\section*{Upper failure-rate limit from a defect-free inspection}

\subsection*{Statement}

A contact has failed when it is closed. Let $M$ contacts fail independently, each with probability $p$, and let every failure be recognized. If no failure is found, then at confidence $C$, with $0<C<1$,
\begin{equation}
p\le p_0=1-(1-C)^{1/M}.
\label{eq:limit}
\end{equation}
With $L=-\ln(1-C)$ this limit obeys
\begin{equation}
\frac{L}{M}\left(1-\frac{L}{2M}\right)<p_0<\frac{L}{M},
\label{eq:bracket}
\end{equation}
so that $Mp_0\to L$ for large $M$. At $C=$ 0.95 one has $L=$ 2.996, and the limit is about 3.0$/M$. To show $p<q$ it therefore suffices that $M\ge L/q$ contacts, about 3.0$/q$ at this confidence, are inspected and none has failed.

Confidence belongs to the rule, which asserts $p\le p_0$ if no failure is found and asserts nothing otherwise. Whatever the value of $p$, the rule makes a false assertion with probability at most $1-C$.

\paragraph{Imperfect recognition.} Let the image analysis flag a closed contact with probability $s$ and an open one with probability $f$, independently from contact to contact. To measure $s$, the analysis is run on $K$ contacts known to be closed, for which $s$ is the same, and it misses $m<K$ of them. Choose $\alpha,\beta>0$ with $\alpha+\beta<1$, and let $u_m$ be the root in $0<u<1$ of
\begin{equation}
B_m(u)=\sum_{j=0}^{m}\binom{K}{j}u^j(1-u)^{K-j}=\beta .
\label{eq:root}
\end{equation}
If none of the $M$ inspected contacts is flagged, then at confidence at least $1-\alpha-\beta$
\begin{equation}
p\le p_U=\frac{1-\alpha^{1/M}}{s_L},\qquad s_L=1-u_m .
\label{eq:general}
\end{equation}
No value of $f$ is needed.

\subsection*{Problem}

The following data were made for this exercise. Scanning electron micrographs of contacts printed by EUV lithography show $M_r=$ 100000 contacts. This count is rounded, and the true number $M$ differs from it by at most $h=$ 500. No contact is flagged. Of $K=$ 200 contacts closed on purpose, the same analysis misses $m=$ 10.

Infer the recognition probability $s$ and the failure probability $p$ at a total confidence of 0.95, with $\alpha=$ 0.04 allotted to the inspection and $\beta=$ 0.01 to the recognition test. Find how the errors of the data enter the limit on $p$.

\subsection*{Solution}

The recognition test gives the estimate $\hat s=1-m/K=$ 0.950. Equation~\eqref{eq:root} gives $u_m=$ 0.0982, hence the lower limit $s_L=$ 0.902.

The limit in \eqref{eq:general} falls as $M$ grows, so the smallest count allowed by the rounding, $M_-=M_r-h$, gives a limit valid for every allowed $M$:
\begin{equation}
p\le\frac{1-\alpha^{1/M_-}}{s_L}.
\label{eq:answer}
\end{equation}
Its value is 35.9 failures per million contacts. The inspection sets no positive lower limit: $p=0$ with $f=0$ gives zero flags with certainty.

Had recognition been taken as perfect and the count as exactly $M_r$, equation~\eqref{eq:limit} at the same total confidence would have given 30.0 per million. Imperfect recognition, the data errors and the division of the confidence together raise the limit by a factor of 1.20.

For a target of $q=$ 10 failures per million, with the same $s_L$ and $\alpha$, setting $p_U=q$ in \eqref{eq:general} gives
\begin{equation}
M=\frac{\ln\alpha}{\ln(1-s_Lq)},
\label{eq:target}
\end{equation}
or about 357 thousand contacts, none of them flagged.

The limit $p_U$ for imperfect recognition is compared with the limit $p_0$ for perfect recognition as the number $M$ of inspected contacts grows, both at a total confidence of 0.95 and with no contact flagged; $s_L=$ 0.902 and $\alpha=$ 0.04 are held fixed in $p_U$. Both limits fall with $M$, but $p_U$ stays above $p_0$ and reaches the target of 10 per million only at about 357 thousand contacts, against about 300 thousand for $p_0$.

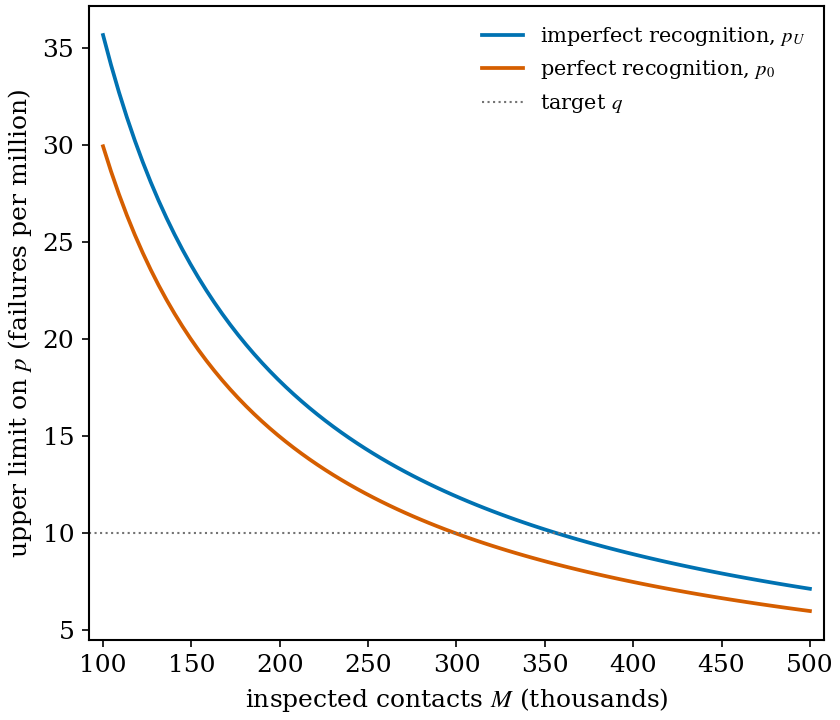

\subsection*{Proof of the limits}

\paragraph{Perfect recognition.} By independence, the probability of finding no failure is $(1-p)^M$. The assertion $p\le p_0$ is false only if $p>p_0$, and it is made only if no failure is found. For such $p$ the probability of a false assertion is
\begin{equation}
(1-p)^M<(1-p_0)^M=1-C .
\end{equation}
This proves \eqref{eq:limit}. Put $y=L/M>0$, so that $p_0=1-e^{-y}$. Integrating $1-t<e^{-t}<1$ over $0<t<y$ gives $y-y^2/2<1-e^{-y}<y$, which is \eqref{eq:bracket}. If $M\ge L/q$, then $p_0<L/M\le q$, which proves the sufficient number.

\paragraph{Inspection with recognition errors.} A contact is flagged with probability
\begin{equation}
r=sp+f(1-p)\ge sp .
\end{equation}
Apply the preceding proof to flags instead of failures, with $1-C$ replaced by $\alpha$. The assertion $r\le 1-\alpha^{1/M}$, made after zero flags, is false with probability at most $\alpha$. When it is true, $sp\le 1-\alpha^{1/M}$ as well.

\paragraph{Recognition test.} Let $u=1-s$ be the probability of a miss. Differentiating \eqref{eq:root} term by term makes the sum telescope:
\begin{equation}
\frac{dB_m}{du}=-K\binom{K-1}{m}u^m(1-u)^{K-1-m}<0
\qquad(0<u<1).
\label{eq:derivative}
\end{equation}
Since $B_m$ falls from 1 to 0, the root $u_m$ is unique, and $u>u_m$ is equivalent to $B_m(u)<\beta$. For fixed $u$, $B_m(u)$ does not decrease with $m$. The outcomes for which $u>u_m$ are therefore those with $m\le m^*$, where $m^*$ is the largest $m$ with $B_m(u)<\beta$. Their total probability is $B_{m^*}(u)<\beta$; if no such $m$ exists, it is zero. Thus $s\ge s_L$ fails with probability at most $\beta$.

\paragraph{Combination.} If both assertions are true, $p\le(1-\alpha^{1/M})/s\le p_U$. The probability that at least one is false is at most $\alpha+\beta$, which proves \eqref{eq:general}.

\subsection*{How the data errors carry through}

Write $a=-\ln\alpha$, $y=a/M$ and $x(M)=1-e^{-a/M}$. Treating $M$ as continuous and differentiating $\ln p_U=\ln x(M)-\ln s_L$ gives
\begin{equation}
\frac{dp_U}{p_U}=-\frac{y}{e^y-1}\,\frac{dM}{M}-\frac{ds_L}{s_L}.
\label{eq:error}
\end{equation}
Because $e^y-1>y$, the first coefficient has magnitude below 1. It tends to 1 for large $M$: a small relative error in the count then passes into the limit with the same size and opposite sign.

For the finite errors of the problem, start from $p_*=x(M_r)/\hat s$, which is 33.9 per million. The limit \eqref{eq:answer} factorizes as
\begin{equation}
p_U=p_*\,\frac{x(M_-)}{x(M_r)}\,\frac{\hat s}{s_L}.
\label{eq:factors}
\end{equation}
The rounding of the count raises the limit by 0.503 percent, and the finite recognition test raises it by 5.34 percent. The recognition test is the larger source of error.

The scatter of $p_*$ between repeated recognition tests follows from the binomial variance $s(1-s)/K$ of $\hat s$. To first order, $\delta p_*/p_*=-\delta\hat s/s$, and with $s$ replaced by its estimate the relative standard error is
\begin{equation}
\frac{\sigma_{p_*}}{p_*}=\sqrt{\frac{1-\hat s}{K\hat s}},
\label{eq:standard}
\end{equation}
which is 1.62 percent. This is the scatter of a calculated limit, whereas the factor $\hat s/s_L$ in \eqref{eq:factors} secures the stated confidence.